# Electrostatic scale length of a HEMT with a confined channel

## 1. Premises and conventions

**Geometry.** The gate lies at $y=0$, and $y$ increases into the semiconductor. The barrier occupies $0<y<d$ with permittivity $\varepsilon_b$. The channel layer occupies $d<y<d+t$ with permittivity $\varepsilon_c$. The coordinate $x$ starts at the drain end of the gate and increases towards the source. Nothing depends on the third coordinate. The total thickness is $h=d+t$.

**Two states.** Compare the potential $\varphi_1$ before a change of drain voltage with the potential $\varphi_2$ after it. The drain disturbance is $u=\varphi_2-\varphi_1$.

**Premises.**

1. Each layer has a constant, positive, scalar permittivity.
2. The gate is an equipotential, and its voltage is the same in both states.
3. Free charge (dopants, traps, interface charge, mobile electrons) and the built-in polarisation are the same in both states. The model therefore describes a channel whose electron charge does not respond to the drain.
4. The normal field of the disturbance vanishes at the bottom of the channel layer, $y=h$.
5. On the plane $x=0$ the disturbance is a given square-integrable profile $g(y)$.

Write $\varepsilon(y)$ for the permittivity, equal to $\varepsilon_b$ or $\varepsilon_c$ according to the layer. A prime on a function of $y$ means $d/dy$.

## 2. Equation for the disturbance

With built-in polarisation $\mathbf P$ and free charge density $\rho$, Gauss's law in each state reads

$$\nabla\cdot(-\varepsilon\nabla\varphi_j+\mathbf P)=\rho ,\qquad j=1,2 .$$

By premise 3, subtraction removes $\mathbf P$ and $\rho$:

$$\nabla\cdot(\varepsilon\nabla u)=0 .$$

Within a layer this is Laplace's equation. At $y=d$ the potential is continuous. Sheet charge and polarisation charge cancel in the difference, so the normal displacement of the disturbance is continuous too. The conditions are

$$u(x,0)=0,\qquad u_y(x,h)=0,\qquad u \text{ and } \varepsilon u_y \text{ continuous at } y=d .$$

## 3. Decaying modes

Insert $u=e^{-kx}Y(y)$ with $k>0$. Then

$$(\varepsilon Y')'+k^2\varepsilon Y=0,\qquad Y(0)=0,\qquad Y'(h)=0, \tag{1}$$

with $Y$ and $\varepsilon Y'$ continuous at $d$. In each layer $Y''=-k^2Y$. The gate condition and the bottom condition select

$$Y=A\sin ky\quad(0<y<d),\qquad Y=B\cos k(h-y)\quad(d<y<h).$$

The derivative of the second form is $+kB\sin k(h-y)$, which vanishes at $y=h$. At the interface $h-y=t$, so continuity gives

$$A\sin kd-B\cos kt=0,\qquad \varepsilon_bA\cos kd-\varepsilon_cB\sin kt=0 .$$

A non-zero pair $(A,B)$ exists if and only if the determinant vanishes:

$$F(k)=\varepsilon_b\cos kd\cos kt-\varepsilon_c\sin kd\sin kt=0 . \tag{2}$$

## 4. The smallest decay constant

Let $k_*=\pi/(2\max(d,t))$. For $0<k<k_*$ both $kd$ and $kt$ lie between $0$ and $\pi/2$. All sines and cosines in (2) are then positive, and division by $\sin kd\cos kt$ is allowed:

$$\varepsilon_b\cot kd=\varepsilon_c\tan kt . \tag{3}$$

- The left side decreases strictly from $+\infty$.
- The right side increases strictly from $0$.
- At $k_*$ at least one cosine is zero and both sines are positive, so $F(k_*)<0$, while $F(0)=\varepsilon_b>0$.

Hence there is exactly one root $k_1$ in $0<k<k_*$, and it is the smallest positive root of (2). Define $\lambda=1/k_1$. Every positive root of (3) also satisfies (2), so $\lambda$ is the largest root of

$$\boxed{\;\varepsilon_b\cot\frac d\lambda=\varepsilon_c\tan\frac t\lambda\;} \tag{4}$$

The interface conditions fix the first mode up to a factor. Choose $Y_1(d)=1$:

$$Y_1=\frac{\sin k_1y}{\sin k_1d}\quad(y\le d),\qquad Y_1=\frac{\cos k_1(h-y)}{\cos k_1t}\quad(y\ge d). \tag{5}$$

Since $k_1d$ and $k_1t$ are below $\pi/2$, $Y_1$ is positive for $0<y\le h$ and increases with $y$. The first mode is largest at the bottom of the channel layer.

## 5. Why this mode governs the decay

Problem (1) is a regular Sturm–Liouville problem with positive, piecewise constant coefficients and separated boundary conditions. Its eigenvalues $k^2$ are real, simple and increase without bound. Its eigenfunctions $Y_n$ are orthogonal with weight $\varepsilon$ and complete.

The eigenvalues are positive. Multiply (1) by $Y$ and integrate by parts. The boundary terms vanish at $0$ and $h$ and cancel at $d$, leaving

$$\int_0^h\varepsilon Y'^2dy=k^2\int_0^h\varepsilon Y^2dy .$$

If $k^2=0$, then $Y'=0$, and $Y(0)=0$ gives $Y=0$, which is no eigenfunction. Thus the positive roots $k_1<k_2<\dots$ of (2) give all modes.

Project the disturbance on mode $n$:

$$a_n(x)=\frac1{N_n}\int_0^h\varepsilon uY_n\,dy,\qquad N_n=\int_0^h\varepsilon Y_n^2\,dy .$$

Use $\varepsilon u_{xx}=-(\varepsilon u_y)_y$ and integrate by parts twice. The boundary terms again vanish because $u$ and $Y_n$ obey the same conditions:

$$a_n''(x)=-\frac1{N_n}\int_0^hu\,(\varepsilon Y_n')'\,dy=k_n^2a_n(x). \tag{6}$$

**Long gate.** Let the gate extend to $x\to\infty$ and let $u$ stay bounded. The growing solution of (6) is excluded, so

$$u=\sum_{n\ge1}c_nY_n(y)e^{-k_nx},\qquad c_n=\frac1{N_n}\int_0^h\varepsilon gY_n\,dy .$$

With the norm $\|v\|^2=\int_0^h\varepsilon v^2dy$, Parseval's relation bounds the remainder:

$$\left\|u-c_1Y_1e^{-x/\lambda}\right\|^2=\sum_{n\ge2}c_n^2N_ne^{-2k_nx}\le e^{-2k_2x}\|g\|^2 .$$

Multiplied by $e^{2x/\lambda}$, the right side tends to zero because $k_2>k_1$. If $c_1\ne0$, the disturbance therefore decays asymptotically as $e^{-x/\lambda}$. A profile $g\ge0$ that is positive on a finite interval has $c_1>0$, since $Y_1>0$.

## 6. Consequences of the scale equation

**Equal permittivities.** For $\varepsilon_b=\varepsilon_c$, equation (2) becomes $\cos k(d+t)=0$. Its smallest positive root is $k_1=\pi/(2(d+t))$, hence

$$\lambda=\frac{2(d+t)}\pi . \tag{7}$$

**Unequal permittivities.** Rewrite (3) as

$$\tan k_1d\,\tan k_1t=\frac{\varepsilon_b}{\varepsilon_c}. \tag{8}$$

For $0<k<k_*$ the product $\tan kd\tan kt$ increases strictly with $k$, $d$ and $t$. Three statements follow.

- $\lambda$ increases when $d$ or $t$ increases at fixed permittivities.
- $\lambda$ increases when $\varepsilon_c/\varepsilon_b$ increases at fixed thicknesses.
- For $\varepsilon_b<\varepsilon_c$, $\lambda$ exceeds the value (7); for $\varepsilon_b>\varepsilon_c$ it lies below that value.

**Lower bound.** Since $\tan z>z$ for $0<z<\pi/2$, (8) gives $k_1^2dt<\varepsilon_b/\varepsilon_c$, or

$$\lambda>\sqrt{\frac{\varepsilon_c}{\varepsilon_b}\,dt}. \tag{9}$$

If $\varepsilon_b/\varepsilon_c\to0$ at fixed $d$ and $t$, the same inequality forces $k_1\to0$. Then $\tan k_1d\tan k_1t/(k_1^2dt)\to1$, and the ratio of the two sides of (9) tends to one.

The approach of $\lambda$ to the lower bound (9) is shown in the figure, which plots both against $\varepsilon_c/\varepsilon_b$ at fixed $d=$ 10 nm and $t=$ 20 nm. The two curves merge at large $\varepsilon_c/\varepsilon_b$, while at small ratios the bound falls far below $\lambda$. The scale length crosses the horizontal line, the value (7), at $\varepsilon_c=\varepsilon_b$.

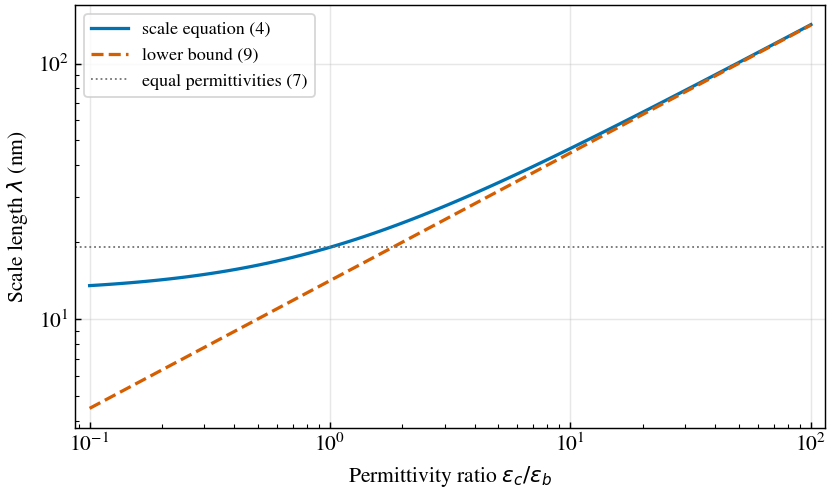

## 7. Amplitude for a model drain profile

Take a profile that rises linearly across the barrier and is uniform in the channel layer:

$$g=\Delta V\,\frac yd\quad(y\le d),\qquad g=\Delta V\quad(y\ge d).$$

**Norm.** Integration of the squares in (5) gives

$$N_1=\frac{\varepsilon_bd}{2\sin^2k_1d}-\frac{\varepsilon_b\cot k_1d}{2k_1}+\frac{\varepsilon_ct}{2\cos^2k_1t}+\frac{\varepsilon_c\tan k_1t}{2k_1}.$$

The second and fourth terms cancel by (3):

$$N_1=\frac12\left(\frac{\varepsilon_bd}{\sin^2k_1d}+\frac{\varepsilon_ct}{\cos^2k_1t}\right).$$

**Overlap.** In the barrier,

$$\int_0^dy\sin k_1y\,dy=\frac{\sin k_1d}{k_1^2}-\frac{d\cos k_1d}{k_1}.$$

In the channel layer, the integral of $\cos k_1(h-y)$ is $\sin k_1t/k_1$. Therefore

$$\int_0^h\varepsilon gY_1dy=\Delta V\left(\frac{\varepsilon_b}{k_1^2d}-\frac{\varepsilon_b\cot k_1d}{k_1}+\frac{\varepsilon_c\tan k_1t}{k_1}\right)=\frac{\varepsilon_b\Delta V}{k_1^2d},$$

again by (3). Division by $N_1$ yields

$$c_1=\frac{2\varepsilon_b\lambda^2\,\Delta V}{d\left[\varepsilon_bd/\sin^2(d/\lambda)+\varepsilon_ct/\cos^2(t/\lambda)\right]} . \tag{10}$$

## 8. Gate of finite length

Let the gate end at $x=L$, and let the disturbance vanish on that plane. Then (6) with $a_n(0)=c_n$ and $a_n(L)=0$ gives

$$a_n(x)=c_n\frac{\sinh k_n(L-x)}{\sinh k_nL}
=c_ne^{-k_nx}\,\frac{1-e^{-2k_n(L-x)}}{1-e^{-2k_nL}} .$$

For $0<x<L$ the last fraction lies below one, so the fixed source end lowers each mode amplitude below its long-gate value. At mid-gate, $\sinh 2z=2\sinh z\cosh z$ gives

$$a_n(L/2)=\frac{c_n}{2\cosh(k_nL/2)} . \tag{11}$$

The factor $1/\cosh(k_nL/2)$ decreases with $n$. By Parseval's relation, the norm of all higher modes at mid-gate, divided by that of the first mode, is at most

$$\eta=\frac{\cosh(k_1L/2)}{\cosh(k_2L/2)}\sqrt{\frac{\|g\|^2}{c_1^2N_1}-1},\qquad \|g\|^2=\Delta V^2\left(\frac{\varepsilon_bd}3+\varepsilon_ct\right). \tag{12}$$

## 9. Numerical illustration: recessed GaN HEMT

The recess removes the original barrier, whose remaining thickness is set to zero. The gate dielectric then takes the role of the barrier.

**Inputs.**

- Gate dielectric: a model Al$_2$O$_3$ film with $d=$ 10 nm and assumed relative permittivity 9.
- Channel layer: GaN with $t=$ 20 nm. Its relative permittivity is 10.4, the compiled static value along $c$ at 300 K (Ioffe Institute). The $c$ axis is normal to the layers, and the in-plane permittivity is assumed equal to this value.
- Gate length $L=$ 150 nm and drain disturbance $\Delta V=$ 1 V, with the profile of Section 7.
- The bottom of the GaN layer obeys premise 4, and the disturbance vanishes at the source end of the gate.

**Scale length.** Here $t>d$, so the required root satisfies $0<1/\lambda<\pi/(2t)$. Equation (4) gives

$$\lambda=19.9\ \text{nm}.$$

The equal-permittivity formula (7) gives 19.1 nm for the same thicknesses. The larger permittivity of the channel layer raises the scale length by 4.20 per cent. The lower bound (9) is 15.2 nm.

**Potential at mid-gate.** Equation (10) gives $c_1=$ 0.641 V. By (11), the first mode changes the potential at the dielectric–GaN interface by 14.8 mV at $x=L/2$. By (5), the change at the bottom of the GaN layer is larger by the factor $1/\cos(t/\lambda)$ and equals 27.6 mV.

**Higher modes.** The second root of (2) corresponds to a decay length $1/k_2=$ 6.37 nm. Equation (12) then gives $\eta=$ 6.75 × 10⁻⁵, so in this model the first mode carries the mid-gate disturbance to within that fraction of its norm.